Three cells that show a constant-speed clearing front

A foreline just after the chamber carries a uniform SiO₂ film, and fluorine atoms from the chamber remove it. Point x, measured from the chamber outlet, clears at

t(x) = t₀(1 + x/λ), with t₀ = νNh/(kc₀) and λ = ua/(kp).

The boundary between clean and coated wall therefore starts at x = 0 at time t₀ and moves at the constant speed λ/t₀. A row of three well-mixed cells gives the same law, and it can be solved with a few lines of algebra.

Symbols and premises

c₀ is the number density of F atoms at the inlet, constant from t = 0 onward. u is the gas speed, a the cross-section of the duct and p its perimeter; all three are constant. The film has initial thickness h and contains N formula units of SiO₂ per volume. The reaction is

SiO₂ + 4 F → SiF₄ + O₂,

so ν = 4 atoms of F are consumed per formula unit.

A coated wall consumes kc atoms of F per area and time, where c is the local F density and k is a constant with the unit of a speed. This rate does not depend on the thickness that remains. A clean wall consumes no F, and no F is lost in the gas. There is no mixing along the duct, except inside each cell of the cell model. The gas is quasi-steady: at each moment its density profile is the steady one for the film then present.

The three-cell model

Divide the duct into cells of length Δ. Inside a cell the gas is fully mixed, so the gas leaving cell j has the density cⱼ found inside it. The film in a cell has one thickness. Constant speed means equal times between successive clearings. Two such intervals need three clearing times, hence three cells.

For a coated cell, F flowing in minus F flowing out equals F consumed at the wall:

ua(cⱼ₋₁ − cⱼ) = kpΔcⱼ.

With δ = Δ/λ = kpΔ/(ua) this gives

cⱼ = q cⱼ₋₁, where q = 1/(1 + δ).

For a clean cell, cⱼ = cⱼ₋₁. The film in a coated cell loses thickness at the rate kcⱼ/(νN). As a fraction of h, this rate is (cⱼ/c₀)/t₀. A cell thus clears when the time integral of cⱼ/c₀ reaches t₀.

One identity does most of the work below: 1 − q = δq.

Stage 1: all three cells are coated. The densities are qc₀, q²c₀ and q³c₀. Cell 1 has the highest density and clears first, at

t₁ = t₀/q = t₀(1 + δ).

By then cell 2 has lost the fraction q²/q = q of its film, and cell 3 has lost q³/q = q².

Stage 2: cell 1 is clean. The densities are c₀, qc₀ and q²c₀. Cell 2 still has the fraction 1 − q = δq, which disappears at the rate q/t₀. The stage lasts δt₀, so

t₂ = t₀(1 + 2δ).

During this stage cell 3 loses a further δq². Its total loss is q²(1 + δ) = q.

Stage 3: cells 1 and 2 are clean. The density in cell 3 is qc₀. The remaining fraction 1 − q = δq again takes the time δt₀, so

t₃ = t₀(1 + 3δ).

The downstream edge of cell j lies at xⱼ = jΔ. Since jδ = xⱼ/λ, the three results read

tⱼ = t₀(1 + xⱼ/λ), j = 1, 2, 3.

This is the general statement, evaluated at the cell edges. No assumption that δ is small was used.

Numbers for a model foreline

Take a round duct of diameter 10 cm, a gas speed of 10 m/s, an inlet density of 10¹⁵ cm⁻³ and a film of 1000 nm. Each cell is 50 cm long. The rate constant k = 20 cm/s and the film density N = 2 × 10²² cm⁻³ are assumed parameters, so the times below belong to this model.

For a round duct a/p is a quarter of the diameter. The formulas give

λ = 1.25 m
t₀ = 400 s
δ = 0.400
q = 0.714

The stages are:

Stage | duration (s) | c₁/c₀ | c₂/c₀ | c₃/c₀
1 | 560 | 0.714 | 0.510 | 0.364
2 | 160 | 1 | 0.714 | 0.510
3 | 160 | 1 | 1 | 0.714

The clearing times follow by adding the durations. The last column evaluates t₀(1 + x/λ):

Cell | downstream edge (m) | cell model (s) | general statement (s)
1 | 0.500 | 560 | 560
2 | 1 | 720 | 720
3 | 1.50 | 880 | 880

The first stage is longer than the other two because it includes t₀, the time a film needs when it is exposed to the full inlet density.

Any number of cells

The pattern repeats without limit. Suppose that, at the moment cell m clears, the cell i places further downstream has lost the fraction qⁱ of its film. Stage 1 established this for m = 1, since the loss there is qⁱ⁺¹/q = qⁱ.

In the next stage cell m + 1 has the fraction 1 − q left and loses it at the rate q/t₀. This takes δt₀. Meanwhile the cell i places beyond cell m + 1 adds δqⁱ⁺¹ to its earlier loss qⁱ⁺¹. The sum is qⁱ⁺¹(1 + δ) = qⁱ, which is the same pattern moved one cell downstream. Each later clearing therefore takes δt₀, and cell n clears at t₀(1 + nδ).

The continuous duct

In plug flow the F balance on a coated wall is

ua dc/dx = −kpc, or dc/dx = −c/λ.

Until t₀ the whole wall is coated, and c = c₀ exp(−x/λ). At t₀ the film at x has lost the fraction exp(−x/λ), and the point x = 0 becomes clean.

Afterward let the front be at X(t). The gas reaches the front at density c₀, so for x > X

c = c₀ exp[−(x − X)/λ].

Try the remaining thickness

s(x,t) = h{1 − exp[−(x − X)/λ]}, with X = λ(t − t₀)/t₀.

At t = t₀ it agrees with the film left by the first period. It vanishes at x = X. Its time derivative is −(h/t₀) exp[−(x − X)/λ], which equals −kc/(νN), as the film rate requires. The trial form is therefore the solution. Setting X = x gives t = t₀(1 + x/λ).

What agrees and what differs

The clearing times agree at each cell edge for any cell length. The film profiles differ. Compare them at t₁, when cell 1 has cleared and the continuous front has reached x = Δ. The film left in cell 2 is the fraction 1 − q = 0.286 of h. In the continuous duct the film left at the downstream edge of that segment, x = 2Δ, is the fraction 1 − exp(−δ) = 0.330.

The thicker film still clears at the same time because it receives more fluorine during the next interval. In cell 2 the density stays at qc₀, and the loss over the time δt₀ is δq = 1 − q. At x = 2Δ in the continuous duct the density rises from c₀ exp(−δ) to c₀, and the loss over the same time is 1 − exp(−δ). Each model supplies just the loss that its own remaining film requires.

The density leaving the duct differs in the same way. In the cell model it rises in steps, from q³c₀ through q²c₀ and qc₀ to c₀. In the continuous duct of length L = 3Δ it stays at c₀ exp(−L/λ) until t₀, then rises exponentially and reaches c₀ at t₃. Both outlet signals reach the inlet density at the moment when the last film clears.

The outlet density of the three-cell model is compared with that of the continuous duct in the plot, for the model foreline with L = 1.50 m, δ = 0.400 and t₀ = 400 s. The continuous duct starts at the lower value, 0.301 against 0.364, and its smooth rise crosses the steps of the cell model until both curves reach 1 at t₃ = 880 s.

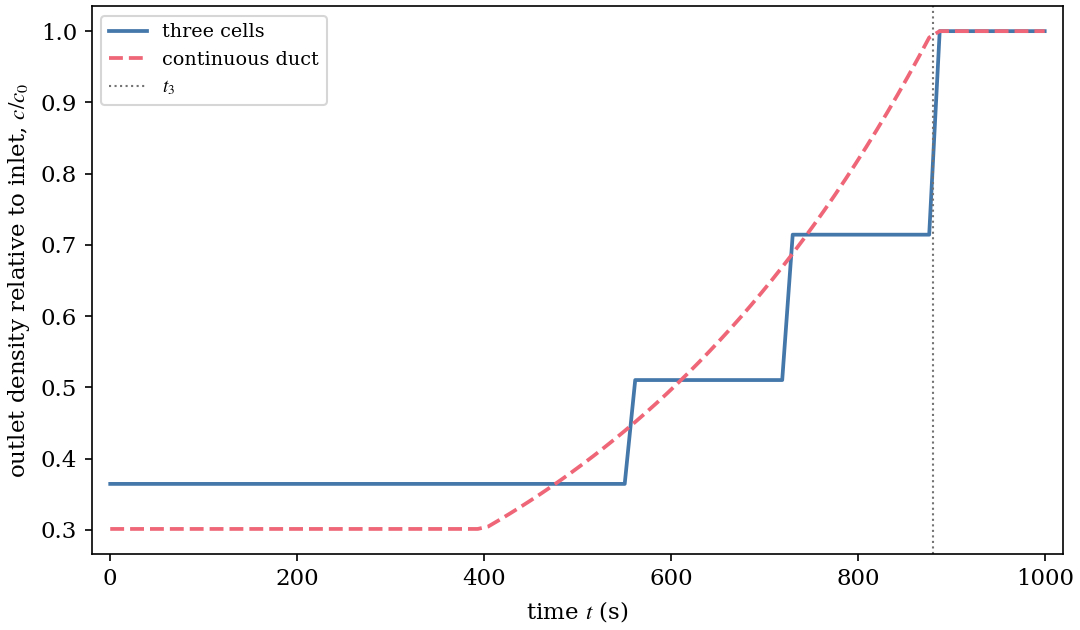

As the cells become shorter at fixed x = nΔ, the factor qⁿ = (1 + x/(nλ))⁻ⁿ tends to exp(−x/λ). The profiles then agree as well.

The fluorine budget

The front speed is

v = λ/t₀ = c₀ua/(νNph).

The rate constant k has cancelled. The numerator is the number of F atoms supplied per time, and νNph is the number needed per length of duct. For the model foreline v = 3.12 mm/s.

The clearing time at the end of a duct of length L splits into two parts:

t(L) = νNh/(kc₀) + νNhpL/(c₀ua).

The first part depends on the surface rate. The second depends on the supply of fluorine. A larger k shortens the first part and leaves the second unchanged.

The fraction of the supplied fluorine that has been consumed by time t(L) is

νNhpL/[c₀ua t(L)] = (L/λ)/(1 + L/λ).

For three cells this is 3δ/(1 + 3δ) = 0.545. The rest has left the duct as F atoms.

What the quasi-steady premise leaves out

Let the duct contain no F at t = 0, and let the gas density now vary in time. On a coated wall

∂c/∂t + u ∂c/∂x = −(u/λ)c.

Replace t by the delayed time t′ = t − x/u. At fixed t′ the gas equation becomes ∂c/∂x = −c/λ, and at fixed x the film equation keeps its form. On a clean wall c is constant in x at fixed t′. The first fluorine reaches each point at t′ = 0, when the film there is intact. The quasi-steady solution therefore holds with t′ in place of t, and

t(x) = x/u + t₀(1 + x/λ).

The premise omits the travel time x/u. At the end of the third cell this is 0.150 s, to be set beside the clearing time of 880 s.

Worked question

The rate constant in the model foreline is doubled, with all other inputs unchanged. When does the third cell clear?

The first part of the clearing time falls from 400 s to 200 s. The second part stays at 3Δ/v = 480 s. The third cell clears at 680 s instead of 880 s. Doubling k does not halve the clearing time, because the supply of fluorine has not changed.